# Holes from magnesium acceptors ionised by light in p-type GaN

**Conventions.** A neutral acceptor $A^0$ binds a hole; an ionised one $A^-$ has released it. Their densities are $N_0$ and $N_-$, with $N_0+N_-=N_A$. The free-hole density is $p$. Energies are counted upwards from the valence-band edge, so the acceptor level sits at $E_A>0$. The flux $F$ is the number of photons per area and time, summed over all directions of travel. Recycled photons are those emitted by recombination in one part of a device and absorbed in another.

**Premises.** The layer is uniform and neutral. It has one acceptor species and no compensating donors or other charged centres. Holes are non-degenerate and at the lattice temperature $T$. Light leaves the thermal coefficients unchanged, and light-induced hole capture is left out. Free electrons enter in Problem 6.

## Problem 1. What can the photon do?

Light of wavelength 365 nm enters p-type GaN. Which transitions does its photon energy allow?

**Solution.** With $c_0$ the speed of light,

$$E_\text{ph}=\frac{hc_0}{\lambda},$$

which is 3.397 eV. The compiled gap is $E_g=$ 3.44 eV at 300 K (Wing 2021), and the compiled exciton binding energy is $E_x=$ 0.0204 eV (Yang 2013). Take an assumed acceptor level $E_A=$ 0.2 eV. The model has sharp thresholds, no phonon exchange, and the same gap at each temperature used below.

| Transition | Threshold | Value (eV) |
|---|---|---|
| $A^0\to A^-+$ hole | $E_A$ | 0.2 |
| $A^-\to A^0+$ electron | $E_g-E_A$ | 3.240 |
| creation of an exciton | $E_g-E_x$ | 3.420 |
| free electron–hole pair | $E_g$ | 3.44 |

The photon energy exceeds the first two thresholds and lies below the last two. Light therefore acts through the acceptors: it can release a hole from $A^0$, and it can lift an electron from $A^-$ to the conduction band. Problems 3 to 5 treat the first channel; Problem 6 adds the second.

## Problem 2. The thermal constant

In the dark, holes leave $A^0$ at rate $eN_0$ per volume and are captured by $A^-$ at rate $cpN_-$. Find $K_\text{th}=e/c$.

**Solution.** In equilibrium each process balances its reverse:

$$eN_0=cpN_-\quad\Rightarrow\quad K_\text{th}=\frac{e}{c}=\left(\frac{pN_-}{N_0}\right)_\text{eq}.$$

Let $g$ be the ratio of the statistical weights of $A^0$ and $A^-$. With Fermi level $E_F$,

$$\frac{N_0}{N_-}=g\,e^{(E_A-E_F)/k_BT},\qquad p=N_v\,e^{-E_F/k_BT}.$$

For a parabolic band of effective density-of-states mass $m_h$, Boltzmann statistics give

$$N_v=\frac{1}{2\pi^2}\left(\frac{2m_hk_BT}{\hbar^2}\right)^{3/2}\int_0^\infty\sqrt{x}\,e^{-x}\,dx
=2\left(\frac{2\pi m_hk_BT}{h^2}\right)^{3/2},$$

since the integral equals $\sqrt\pi/2$. The Fermi level cancels from the product:

$$K_\text{th}=\frac{N_v}{g}\,e^{-E_A/k_BT}.$$

Take assumed values $g=$ 4 and $m_h/m_e=$ 1.5. Then $K_\text{th}$ is 5.03 × 10¹⁵ cm$^{-3}$ at 300 K and 1.16 × 10¹⁰ cm$^{-3}$ at 120 K.

## Problem 3. Light joins the balance

Each neutral acceptor has photoionisation cross-section $s$. Find the steady-state value of $pN_-/N_0$ under flux $F$.

**Solution.** One neutral acceptor is photoionised at rate $sF$. This adds to thermal emission:

$$\frac{dN_-}{dt}=(e+sF)N_0-cpN_-.$$

Setting the derivative to zero gives

$$\frac{pN_-}{N_0}=K,\qquad K=K_\text{th}+\frac{sF}{c}.$$

Units: $sF$ is a rate in s$^{-1}$ and $c$ has units cm$^3$ s$^{-1}$, so $sF/c$ is a density.

The balance contains the total flux and not its origin. For lamp flux $F_\text{ext}$ and recycled flux $F_\text{rec}$ at the same wavelength,

$$K=K_\text{th}+\frac{s}{c}\,(F_\text{ext}+F_\text{rec}).$$

A known external flux can thus calibrate the response to recycled photons. For a spectrum, $sF$ becomes $\int s(\lambda)F_\lambda\,d\lambda$.

## Problem 4. The hole density

Find $p$ when the charges present are free holes and ionised acceptors.

**Solution.** Neutrality gives $N_-=p$, hence $N_0=N_A-p$. Insert both:

$$\frac{p^2}{N_A-p}=K\quad\Rightarrow\quad p^2+Kp-KN_A=0.$$

The product of the roots is $-KN_A<0$, so one root is positive:

$$\boxed{\,p=\frac K2\left[\sqrt{1+\frac{4N_A}{K}}-1\right],\qquad K=K_\text{th}+\frac{sF}{c}\,}$$

Multiply numerator and denominator by the conjugate bracket:

$$p=\frac{2N_A}{1+\sqrt{1+4N_A/K}}.$$

This form shows both limits:

- $K\ll N_A$: the root in the denominator dominates, and $p\to\sqrt{KN_A}$.
- $K\gg N_A$: the denominator tends to 2, and $p\to N_A$.

## Problem 5. How strongly does light raise $p$?

Let $p_0$ be the dark hole density. Bound $p/p_0$, and find the flux that doubles the hole density.

**Solution.** Take the logarithm of $K=p^2/(N_A-p)$ and differentiate:

$$\frac{d\ln K}{d\ln p}=2+\frac{p}{N_A-p}
\quad\Rightarrow\quad
\frac{d\ln p}{d\ln K}=\frac{N_A-p}{2N_A-p}<\frac12 .$$

Integrate from $K_\text{th}$ to $K$:

$$\frac{p}{p_0}<\sqrt{\frac{K}{K_\text{th}}}=\sqrt{1+\frac{sF}{e}}.$$

The comparison that matters is photoionisation rate against thermal emission rate.

For doubling, put $p=2p_0$, which requires $p_0<N_A/2$. Then

$$\frac{K}{K_\text{th}}=\frac{4p_0^2}{N_A-2p_0}\,\frac{N_A-p_0}{p_0^2}=\frac{4(N_A-p_0)}{N_A-2p_0}.$$

Subtract 1 and use $K/K_\text{th}-1=sF/e$:

$$F_2=\frac es\,\frac{3N_A-2p_0}{N_A-2p_0}>\frac{3e}{s}.$$

Doubling the holes needs a photoionisation rate above three times the thermal emission rate.

## Problem 6. The electron channel

Let $A^-$ also emit electrons optically, with cross-section $s_n$. The electrons, of density $n$, return by capture at $A^0$ with coefficient $c_n$. Other electron processes are left out. How does $p$ change?

**Solution.** The steady electron balance is

$$s_nFN_-=c_nnN_0\quad\Rightarrow\quad r\equiv\frac{n}{N_-}=\frac{s_nF}{c_nN_0}.$$

These two rates cancel in the acceptor balance, so $pN_-=KN_0$ still holds. Neutrality changes to $p=N_-+n=(1+r)N_-$. Therefore

$$\frac{p^2}{1+r}=K\left(N_A-\frac{p}{1+r}\right)
\;\Rightarrow\;
p=\frac K2\left[\sqrt{1+\frac{4(1+r)N_A}{K}}-1\right].$$

The electron channel raises $p$. A bound follows without solving for $r$:

1. As a function of $1+r$, this $p$ is concave and vanishes at $1+r=0$. It therefore grows by a factor below $1+r$ relative to $r=0$.
2. From $(1+r)N_-^2=K(N_A-N_-)$, a positive $r$ lowers $N_-$ and raises $N_0$. Hence $r<r_0$, where $r_0$ uses the $N_0$ of Problem 4:

$$r_0=\frac{s_nF}{c_n(N_A-p)}.$$

The relative correction to the boxed result is smaller than $r_0$.

## Problem 7. The response time

The flux is switched to a new constant value. Find the approach of $p$ to its new steady value $p_s$, with free electrons left out.

**Solution.** With $N_-=p$, the balance of Problem 3 reads

$$\frac{dp}{dt}=c\left[K(N_A-p)-p^2\right]=-c\,(p-p_s)(p+p_s+K),$$

because the roots of the quadratic sum to $-K$. Put $\delta=p-p_s$ and $G=K+2p_s$:

$$\frac{d\delta}{dt}=-c\,\delta(\delta+G).$$

Separate variables and use partial fractions. With $\delta_0=\delta(0)$,

$$\frac{\delta}{\delta+G}=\frac{\delta_0}{\delta_0+G}\,e^{-cGt}.$$

At late times $\delta$ decays exponentially at rate

$$\gamma=cG=c\,(K+2p_s)=c\sqrt{K^2+4KN_A}.$$

A steady measurement contains the ratio $s/c$; a decay measurement supplies $c$ itself.

## Problem 8. Ultraviolet light on p-type GaN

A layer with $N_A=$ 10¹⁹ cm$^{-3}$ and thickness 300 nm receives collimated light at 365 nm. The irradiance inside the entrance face is 10 W cm$^{-2}$, and the beam passes once. Predict $p$ at 300 K and 120 K.

Assumed parameters, taken as independent of temperature:

- $s=$ 10⁻¹⁶ cm$^2$ and $c=$ 10⁻⁸ cm$^3$ s$^{-1}$
- $s_n=$ 10⁻¹⁶ cm$^2$ and $c_n=$ 10⁻¹² cm$^3$ s$^{-1}$

**Solution.** *Flux.* For irradiance $I$,

$$F=\frac{I}{E_\text{ph}}=\frac{I\lambda}{hc_0},$$

which is 1.84 × 10¹⁹ cm$^{-2}$ s$^{-1}$.

*Uniformity.* Since $s=s_n$ here, each acceptor absorbs equally in either charge state. The optical depth is $sN_Ad=$ 0.0300. The fractional loss of flux, $1-e^{-sN_Ad}$, is smaller than this number, and the model uses the entrance flux throughout.

*Hole density.* The boxed formula gives:

| Quantity | 300 K | 120 K |
|---|---|---|
| $K_\text{th}$ (cm$^{-3}$) | 5.03 × 10¹⁵ | 1.16 × 10¹⁰ |
| $sF/c$ (cm$^{-3}$) | 1.84 × 10¹¹ | 1.84 × 10¹¹ |
| dark $p_0$ (cm$^{-3}$) | 2.22 × 10¹⁷ | 3.41 × 10¹⁴ |
| $p_0/N_v$ | 0.00481 | 2.92 × 10⁻⁵ |
| relative rise $p/p_0-1$ | 1.81 × 10⁻⁵ | 3.10 |
| electron bound $r_0$ | 1.88 × 10⁻⁴ | 1.84 × 10⁻⁴ |

*Warm layer.* Thermal emission at 300 K has rate $e=cK_\text{th}=$ 5.03 × 10⁷ s$^{-1}$, against $sF=$ 1840 s$^{-1}$. The rise due to hole photoionisation is smaller than the bound $r_0$ on the electron channel. The hole formula alone therefore cannot be inverted safely for $s/c$ here. With both channels included, the total relative rise stays below 1.13 × 10⁻⁴. By Problem 5, doubling $p$ through hole photoionisation would take an irradiance of 8.47 × 10⁵ W cm$^{-2}$.

*Cold layer.* At 120 K the light term exceeds $K_\text{th}$, and the hole density reaches 1.40 × 10¹⁵ cm$^{-3}$, a factor 4.10 above its dark value. The electron bound is smaller than a thousandth of the relative rise. This is the temperature of the two at which the model permits calibration by the hole formula. The late-time constant $1/\gamma$ is 35.8 ns with the light on and 147 ns after it is switched off.

The hole density $p$ from the boxed formula is plotted against temperature, in the dark and at irradiances of 10 and 1000 W cm$^{-2}$, with $N_A=$ 10¹⁹ cm$^{-3}$, $E_A=$ 0.2 eV and the other parameters of this problem held fixed. On cooling, the dark density keeps falling, while each illuminated curve levels off where the light term takes over from $K_\text{th}$. Stronger light moves this change to a higher temperature, and towards 300 K the curves merge.

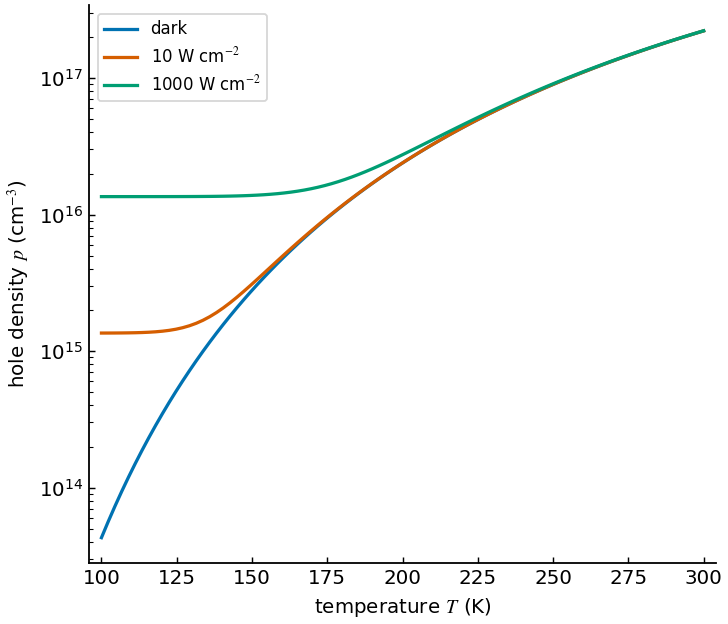

## Problem 9. From calibration to recycled flux

The same layer at 120 K gives these illustrative readings:

- dark: $p_d=$ 3.5 × 10¹⁴ cm$^{-3}$
- under the lamp of Problem 8: $p_L=$ 1.5 × 10¹⁵ cm$^{-3}$
- late decay rate after switching the lamp off: $\gamma_d=$ 6.5 × 10⁶ s$^{-1}$
- lamp off, with recycled photons arriving from a neighbouring emitting region: $p_R=$ 8 × 10¹⁴ cm$^{-3}$

The recycled photons have the lamp's wavelength, illuminate the layer uniformly, and no carriers are injected into it. Find $s/c$, $c$, $s$ and the recycled flux.

**Solution.** Convert each density reading $p_i$ by Problem 4:

$$K_i=\frac{p_i^2}{N_A-p_i}.$$

The dark reading supplies $K_d=K_\text{th}$, so the assumed $E_A$, $g$ and $m_h$ are not needed. The lamp reading gives

$$\frac sc=\frac{K_L-K_d}{F},$$

or 1.16 × 10⁻⁸ s cm$^{-1}$. The dark decay gives

$$c=\frac{\gamma_d}{K_d+2p_d},$$

or 9.29 × 10⁻⁹ cm$^3$ s$^{-1}$. Their product is $s=$ 1.08 × 10⁻¹⁶ cm$^2$.

The recycled light satisfies $K_R-K_d=(s/c)F_\text{rec}$. Divide by the lamp relation:

$$\frac{F_\text{rec}}{F}=\frac{K_R-K_d}{K_L-K_d}.$$

The readings give a ratio of 0.243 and a recycled flux of 4.47 × 10¹⁸ cm$^{-2}$ s$^{-1}$. As $N_A$ becomes large compared with all three hole densities, the ratio tends to

$$\frac{F_\text{rec}}{F}\to\frac{p_R^2-p_d^2}{p_L^2-p_d^2}.$$

In this limit the flux comparison needs neither the acceptor density nor the capture coefficient: the squares of three hole densities and the lamp flux suffice.